# Does a uniform-flux model give an upper bound on the spreading resistance of an isothermal source?

**Question.** I model a multi-finger transistor contact on SiC. The heat enters through the finger areas and leaves through a sink held at one temperature. My model prescribes the heat flux on the fingers, and their temperature then comes out non-uniform. The quantity I want is the resistance of the same fingers when the metal on them holds them all at one common temperature. I have been told that, at fixed total heat, the isothermal source has the least mean resistance, so that any guessed flux gives an upper bound. Which mean is meant, and how is this proved?

---

**Answer.** The mean is the one weighted with the heat flux itself. With that weight the statement holds for every source shape. Below are two proofs, one from temperature gradients in the steady state and one from the decay of heat pulses, then the premises of each, and then a finger array in numbers.

## Setup and conventions

The body $\Omega$ is bounded and connected. Its conductivity $\kappa(\mathbf r)$ is a symmetric, positive definite tensor that doesn't depend on temperature. It may jump between layers, with temperature and normal flux continuous there. Let $\theta$ be the temperature minus the sink temperature. In the steady state

$$\nabla\cdot(\kappa\nabla\theta)=0 .$$

The boundary has three parts:

- the source $S$ (all fingers together), where the flux $q$ enters the body: $\mathbf n\cdot\kappa\nabla\theta=q$, with $\mathbf n$ the outward normal;
- the sink $D$, of positive area, where $\theta=0$;
- the rest, which is adiabatic: $\mathbf n\cdot\kappa\nabla\theta=0$.

The total heat $P=\int_S q\,dA>0$ is fixed. The flux-weighted mean resistance is

$$R[q]=\frac1P\,\frac{\int_S q\,\theta\,dA}{\int_S q\,dA}=\frac{1}{P^2}\int_S q\,\theta\,dA .$$

If the source is isothermal at $\theta_0$, this becomes $R_{\rm iso}=\theta_0/P$, the usual definition. The claim is

$$R[q]\ \ge\ R_{\rm iso},$$

with equality if and only if $q$ makes the source isothermal.

## Derivation 1: energy of the temperature gradients

**Step 1: one identity.** Let $v$ be any function on the body that vanishes on $D$ and has a finite gradient energy $\int_\Omega\nabla v\cdot\kappa\nabla v\,dV$. Because $\nabla\cdot(\kappa\nabla\theta)=0$, the divergence theorem gives

$$\int_\Omega \nabla v\cdot\kappa\nabla\theta\,dV=\oint v\,\mathbf n\cdot\kappa\nabla\theta\,dA=\int_S v\,q\,dA .$$

The sink drops out because $v=0$ there, and the adiabatic part drops out because its normal flux is zero.

**Step 2: the isothermal field.** Let $u$ be the steady field with $u=1$ on $S$, $u=0$ on $D$ and no flux through the rest. The heat it carries is the conductance $G$. The identity with $\theta=v=u$ gives

$$G=\int_S\mathbf n\cdot\kappa\nabla u\,dA=\int_\Omega\nabla u\cdot\kappa\nabla u\,dV>0 .$$

The isothermal source with total heat $P$ has the field $\theta_0u$ with $\theta_0=P/G$, so $R_{\rm iso}=1/G$.

**Step 3: two more uses of the identity.** Now let $\theta$ belong to an arbitrary trial flux $q$ with total heat $P$. Taking $v=\theta$ and then $v=u$ gives

$$\int_\Omega\nabla\theta\cdot\kappa\nabla\theta\,dV=P^2R[q],\qquad \int_\Omega\nabla u\cdot\kappa\nabla\theta\,dV=\int_S q\,dA=P .$$

The second integral is the same for all trial fluxes, because $u$ is constant on the source.

**Step 4: the energy of the difference.** Expand the gradient energy of $\theta-\theta_0u$. The two cross terms are equal because $\kappa$ is symmetric:

$$\int_\Omega\nabla(\theta-\theta_0u)\cdot\kappa\nabla(\theta-\theta_0u)\,dV=P^2R[q]-2\theta_0P+\theta_0^2G .$$

With $\theta_0=PR_{\rm iso}$ and $G=1/R_{\rm iso}$ the last two terms add up to $-P^2R_{\rm iso}$. Hence

$$R[q]-R_{\rm iso}=\frac1{P^2}\int_\Omega\nabla(\theta-\theta_0u)\cdot\kappa\nabla(\theta-\theta_0u)\,dV\ \ge 0 .$$

The right side is zero only if $\theta-\theta_0u$ is constant. That constant is zero, since both fields vanish on the sink. Then $\theta=\theta_0$ on all of $S$, which is the isothermal case. This proves the claim.

## Derivation 2: decay of heat pulses

This route works on the source surface and gets the sign from the time domain. No gradient energy enters.

**Step 1: the pulse response.** Give the body a volumetric heat capacity $c(\mathbf r)>0$. Let $K(\mathbf r,\mathbf r',t)$ be the temperature rise at $\mathbf r$ a time $t$ after one unit of energy is released at $\mathbf r'$. After the release, $S$ is adiabatic like the rest of the boundary, and $D$ stays at zero. Then

$$c\,\partial_tK=\nabla\cdot(\kappa\nabla K).$$

**Step 2: reciprocity and composition.** For fixed $\mathbf r$, $\mathbf r'$ and $t$, define for $0<s<t$

$$F(s)=\int_\Omega c(\mathbf y)\,K(\mathbf y,\mathbf r,s)\,K(\mathbf y,\mathbf r',t-s)\,dV_y .$$

Write $K_1$ and $K_2$ for the two factors. The heat equation gives

$$\frac{dF}{ds}=\int_\Omega\left[K_2\nabla\cdot(\kappa\nabla K_1)-K_1\nabla\cdot(\kappa\nabla K_2)\right]dV=\oint\mathbf n\cdot\left(K_2\,\kappa\nabla K_1-K_1\,\kappa\nabla K_2\right)dA=0 .$$

The volume terms left by the partial integration cancel because $\kappa$ is symmetric. The surface terms vanish because each point of the boundary has either zero temperature or zero normal flux. So $F$ doesn't depend on $s$.

As $s\to0$, $cK_1$ becomes a unit pulse at $\mathbf r$ and $F\to K(\mathbf r,\mathbf r',t)$. As $s\to t$, $cK_2$ becomes a unit pulse at $\mathbf r'$ and $F\to K(\mathbf r',\mathbf r,t)$. Hence $K$ is symmetric in its two points. The choice $s=t/2$ gives

$$K(\mathbf r,\mathbf r',t)=\int_\Omega c(\mathbf y)\,K(\mathbf y,\mathbf r,t/2)\,K(\mathbf y,\mathbf r',t/2)\,dV_y .$$

**Step 3: from pulses to the steady state.** A constant flux is a sequence of equal pulses. Once it has acted for a long time, the temperature rise is

$$\theta(\mathbf r)=\int_S g(\mathbf r,\mathbf r')\,q(\mathbf r')\,dA',\qquad g(\mathbf r,\mathbf r')=\int_0^\infty K(\mathbf r,\mathbf r',t)\,dt .$$

The kernel $g$ inherits the symmetry of $K$.

**Step 4: the sign of the quadratic form.** Let $f$ be any distribution on $S$, of either sign. Let

$$w(\mathbf y,t)=\int_SK(\mathbf y,\mathbf r,t)f(\mathbf r)\,dA$$

be the temperature left at time $t$ by a pulse with energy $f$ per unit area. Insert the composition rule and put $t=2s$:

$$\int_S\!\int_S f(\mathbf r)\,g(\mathbf r,\mathbf r')\,f(\mathbf r')\,dA\,dA'=2\int_0^\infty ds\int_\Omega c\,w(\mathbf y,s)^2\,dV\ \ge0 .$$

**Step 5: completing the comparison.** Let $q_0$ be the flux of the isothermal source with total heat $P$, so that $\int_Sg\,q_0\,dA'=\theta_0$ everywhere on $S$. Write a trial flux as $q=q_0+f$. Equal total heat means $\int_Sf\,dA=0$. By the symmetry of $g$,

$$P^2R[q]=\theta_0P+2\theta_0\int_Sf\,dA+\int_S\!\int_S f\,g\,f\,dA\,dA' .$$

The middle term is zero and the first is $P^2R_{\rm iso}$. Therefore

$$R[q]-R_{\rm iso}=\frac2{P^2}\int_0^\infty ds\int_\Omega c\,w(\mathbf y,s)^2\,dV\ \ge0 .$$

Equality requires $w=0$ at all times $s>0$. For any continuous function $\psi$ on the closed body, $\int_\Omega c\,w\,\psi\,dV\to\int_Sf\psi\,dA$ as $s\to0$. So $w=0$ implies $f=0$ and $q=q_0$. This proves the claim a second time.

## What each route assumes

**Both routes** need a temperature-independent, symmetric, positive definite $\kappa$, one sink temperature, an adiabatic remainder of the boundary, no heat sources inside the body, and the same $S$ and $P$ in the two cases compared. A hexagonal crystal with different conductivities along and across its axis meets the condition on $\kappa$.

**Derivation 1** further assumes

- that the trial field and the isothermal field have finite gradient energy;
- that the divergence theorem applies to them.

It needs no heat capacity and no formula for the isothermal flux.

**Derivation 2** further assumes

- a positive heat capacity that doesn't depend on temperature or time;
- pulse responses that decay fast enough for the time integral $g$ to exist;
- an isothermal flux that can be written as a density $q_0$ on $S$;
- fluxes for which $\int\!\int|f|\,g\,|f|\,dA\,dA'$ is finite, so that the integrals may be exchanged.

The heat capacity appears in the intermediate steps, but the left side of the final formula is a steady-state quantity. The double integral on the right therefore has the same value for every admissible $c$.

## Why the weight matters

Apply the identity of Derivation 1 to two fluxes $q_1$ and $q_2$ with fields $\theta_1$ and $\theta_2$. Since $\kappa$ is symmetric,

$$\int_Sq_1\theta_2\,dA=\int_Sq_2\theta_1\,dA .$$

Two consequences follow.

**A bracket.** Let $q_1=q_0$ be the isothermal flux and $q_2=q$ any trial flux, both with total heat $P$. Then $\int_Sq_0\theta\,dA=P\theta_0$. The maximum principle gives $u\le1$ in the body, so $q_0\ge0$. Thus $\theta_0$ is a weighted average of the trial temperature, and

$$\min_S\theta\ \le\ PR_{\rm iso}\ \le\ \max_S\theta .$$

**The plain area mean gives no upper bound.** Let $q_1$ be the uniform flux with total heat $P$ and field $\theta_{\rm u}$. The area mean of the temperature produced by $q$ is then $\frac1P\int_Sq\,\theta_{\rm u}\,dA$. Concentrate $q$ where $\theta_{\rm u}$ is lowest, and this mean approaches $\min_S\theta_{\rm u}$. By the bracket that is at most $PR_{\rm iso}$, and it is strictly less if $\theta_{\rm u}$ is continuous and not constant on $S$. For the uniform flux itself the area mean and the flux-weighted mean coincide, so its area mean is a valid upper bound.

## The finger array

Take a model of the contact with 10 parallel fingers of width $2a=$ 10 µm at pitch $2b=$ 40 µm. The substrate has thickness $H=$ 100 µm. The fingers run along its whole length $L=$ 200 µm, and its bottom is the sink. The side walls are adiabatic and lie half a pitch outside the outer finger axes. The conductivity is isotropic, with an assumed value of 300 W/(m K), so the numbers below are the model's.

All fingers carry equal heat, with a flux $q\ge0$ symmetric about the finger axis. Each pitch is then a cell with adiabatic walls. With $X=\pi x/b$ measured from the finger axis, let $c_n$ be the flux-weighted mean of $\cos nX$. The flux into a cell that receives $P/M$ is

$$q=\frac{P}{2bLM}\left[1+2\sum_{n\ge1}c_n\cos nX\right].$$

A surface flux $\cos(nX)$ raises the surface temperature by $\cos(nX)\,\dfrac{b}{n\pi\kappa}\tanh\dfrac{n\pi H}{b}$. Averaging with the flux gives

$$R[q]=\frac1{M\kappa L}\left[\frac H{2b}+\psi\right],\qquad \psi=\frac1\pi\sum_{n\ge1}\frac{c_n^2}{n}\tanh\frac{n\pi H}{b}.$$

Since $|c_n|\le1$ and $1-\tanh y\le2e^{-2y}$, replacing the tanh by 1 raises $\psi$ by at most $\frac2\pi\,(e^{2\pi H/b}-1)^{-1}=$ 1.4 × 10⁻¹⁴. I make that replacement from here on.

**Isothermal fingers.** The series $\sum_n\cos(nY)/n=-\ln|2\sin(Y/2)|$ gives

$$\sum_{n\ge1}\frac{\cos nX\cos nX'}{n}=-\tfrac12\ln\left|2(\cos X-\cos X')\right| .$$

Let $\alpha=\pi a/b$ and $\sigma=\sin(\alpha/2)$, and define $\varphi$ by $\sin(X/2)=\sigma\sin\varphi$. The finger is $|\varphi|\le\pi/2$, and $\cos X-\cos X'=\sigma^2(\cos2\varphi-\cos2\varphi')$. The kernel becomes

$$-\ln\sigma+\sum_{n\ge1}\frac{\cos2n\varphi\,\cos2n\varphi'}{n} .$$

With $d_n$ the flux-weighted mean of $\cos2n\varphi$, every trial flux has

$$\psi=-\frac{\ln\sigma}\pi+\frac1\pi\sum_{n\ge1}\frac{d_n^2}n .$$

The minimum is now explicit. Heat spread evenly in $\varphi$ has all $d_n=0$ and a constant finger temperature. Its density follows from

$$q_0\propto\frac{d\varphi}{dX}=\frac{\cos(X/2)}{2\sqrt{\sigma^2-\sin^2(X/2)}},$$

which grows without limit at the finger edges. So $\psi_{\rm iso}=-\ln(\sigma)/\pi$.

**Uniform flux.** Here $c_n=\sin(n\alpha)/(n\alpha)$. Call the resulting value $A$.

**An improved trial.** Put a fraction $1-s$ of the heat uniformly on the whole finger and a fraction $s$ uniformly on its inner half, $|x|<a/2$. The second part has $c_n'=\sin(n\alpha/2)/(n\alpha/2)$. With $B=\frac1\pi\sum c_nc_n'/n$ and $C=\frac1\pi\sum c_n'^2/n$,

$$\psi(s)=A-2s(A-B)+s^2(A-2B+C).$$

The coefficient of $s^2$ is positive, because it is the quadratic form of a nonzero flux difference. The minimum is at

$$s^*=\frac{A-B}{A-2B+C},\qquad \psi(s^*)=A-\frac{(A-B)^2}{A-2B+C}.$$

Here $s^*=$ −0.366. The negative value moves heat outwards: relative to the uniform flux, the density is $1+s^*=$ 0.634 on the inner half and $1-s^*=$ 1.37 on the outer half. Both are positive.

I sum the first 400 terms of $A$, $B$ and $C$. The terms left out of each add up to less than $2/(\pi\alpha^2N^2)=$ 6.5 × 10⁻⁶ in magnitude, with $N$ the number of terms kept. For a total heat of 10 W:

| Flux on the fingers | $\psi$ | $R$ in K/W | Flux-weighted mean rise in K |
|---|---|---|---|
| uniform | 0.3392 | 4.732 | 47.32 |
| two-level trial at $s^*$ | 0.3224 | 4.704 | 47.04 |
| isothermal | 0.3058 | 4.676 | 46.76 |

Both trials lie above the isothermal value, and the optimised one lies closer to it. In this model the uniform-flux mean exceeds the isothermal resistance by 1.19 percent. For $\psi$ alone the excess is 10.9 percent, because the term $H/(2b)$ is common to all the fluxes.

**The area mean in the same array.** The uniform-flux temperature falls from the finger axis to the edge. In the units of $\psi$ its values there are

$$\psi_{\rm axis}=\frac{1}{\pi\alpha}\int_0^{\alpha}\!-\ln\!\left(2\sin\tfrac y2\right)dy,\qquad \psi_{\rm edge}=\frac{1}{2\pi\alpha}\int_0^{2\alpha}\!-\ln\!\left(2\sin\tfrac y2\right)dy ,$$

that is, 0.398 and 0.186. They bracket $\psi_{\rm iso}=$ 0.306, as they must. If the heat is squeezed into ever narrower strips along both edges of each finger, the area mean tends to $\psi_{\rm edge}$, which is below the isothermal value. The flux-weighted mean of those same strips stays above it, by either proof.

The area mean drops below the isothermal value already for the two-level trial, once $s$ is less than −0.731. The plot shows both means of that trial against $s$, for fingers 10 µm wide at a pitch of 40 µm; negative $s$ moves heat outwards, and the two means coincide for the uniform flux, $s=0$. The flux-weighted mean has its minimum at $s^*$ and stays above the isothermal line throughout.

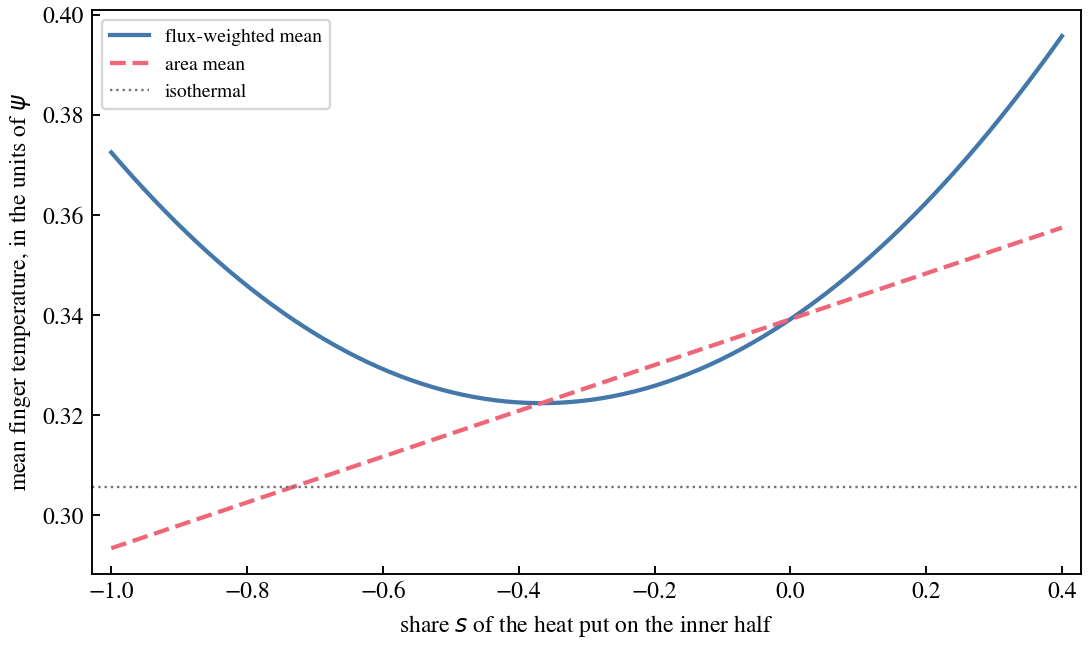

